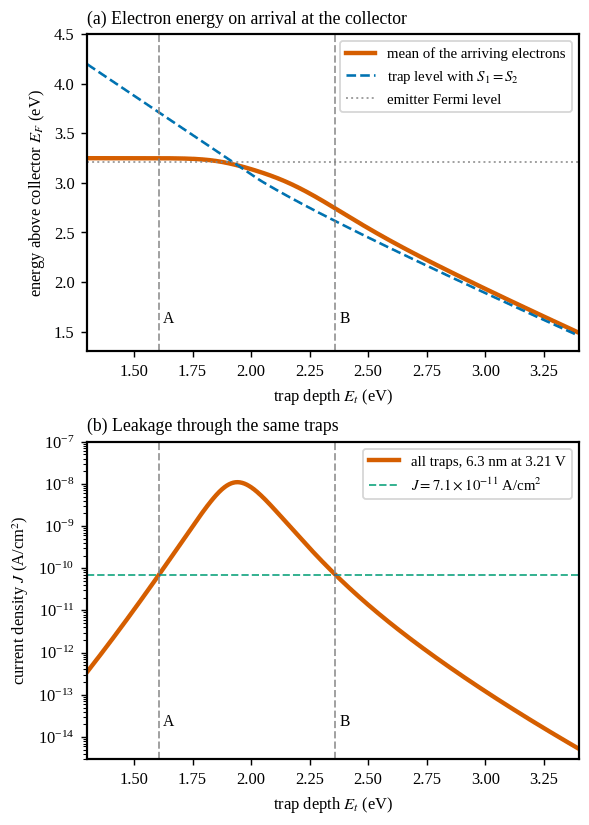

Elastic trap-assisted tunnelling, 6.3 nm of a dielectric close to SiO₂, 3.21 V, one trap depth at a time. Left of about 1.8 eV the orange curve in (a) is flat, while the one in (b) climbs by decades. The current is changing enormously and the electrons carrying it arrive with the same energy.

Idea: the emitter Fermi level selects the traps. Higher levels are nearly empty; lower ones are harder to reach from the emitter. So the current stays with traps near that level, and the plateau sits just above the dotted line because of the thermal tail. Making the traps deeper then doesn't lower the working energy. It moves the working traps towards the emitter.

If so, the flat line in (a) should fix the slope in (b). Take $E_t$ from 1.50 to 1.75 eV:

- Shift of the working position: $\Delta x = 0.25 \times 6.3/3.21 = 0.491$ nm.
- Decay at the trap end of the first step, for mass $0.51\,m_0$ and the middle depth, 1.625 eV: $2\kappa = 2\sqrt{2m E_t}/\hbar = 9.33$ nm⁻¹.
- Gain: $9.33 \times 0.491 = 4.58$ in $\ln J$, or 1.99 decades.

Read (b) at those two ticks: from $10^{-11}$ to $10^{-9}$ A/cm². It works.

It only works if the first step is the bottleneck. Check at 1.625 eV, with the trap at the Fermi level: tunnelling exponents about 31 in and 20 out. Fine.

Now A and B. Same current, same trap density, two depths: $J$ alone can't choose. Follow both dashed verticals up to the orange curve in (a). The drop between them is large enough for an arrival-energy measurement to decide, for instance one based on the impact-ionisation yield in the collector.

What I like more is how the two measurements share the work when the density is unknown too. $J$ is proportional to density; the mean arrival energy doesn't depend on it.

- **Beyond about 2.5 eV:** the energy falls by slightly more than 1 eV per eV of depth. Read the depth from (a), then scale (b) to the measured current to get the density.
- **On the plateau:** the energy says "shallow" and no more. Current then gives only a combination of depth and density. At 8 decades per eV, a tenfold error in density passes for 0.13 eV of depth.

One condition on using this with real traps: the electron must keep its energy while trapped. Lattice relaxation would lower the arrival energy, and a shallow trap could then pass for a deep one. I'd need the relaxation energy before reading a depth off (a).

Run time: the calculation behind this took 0.07 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
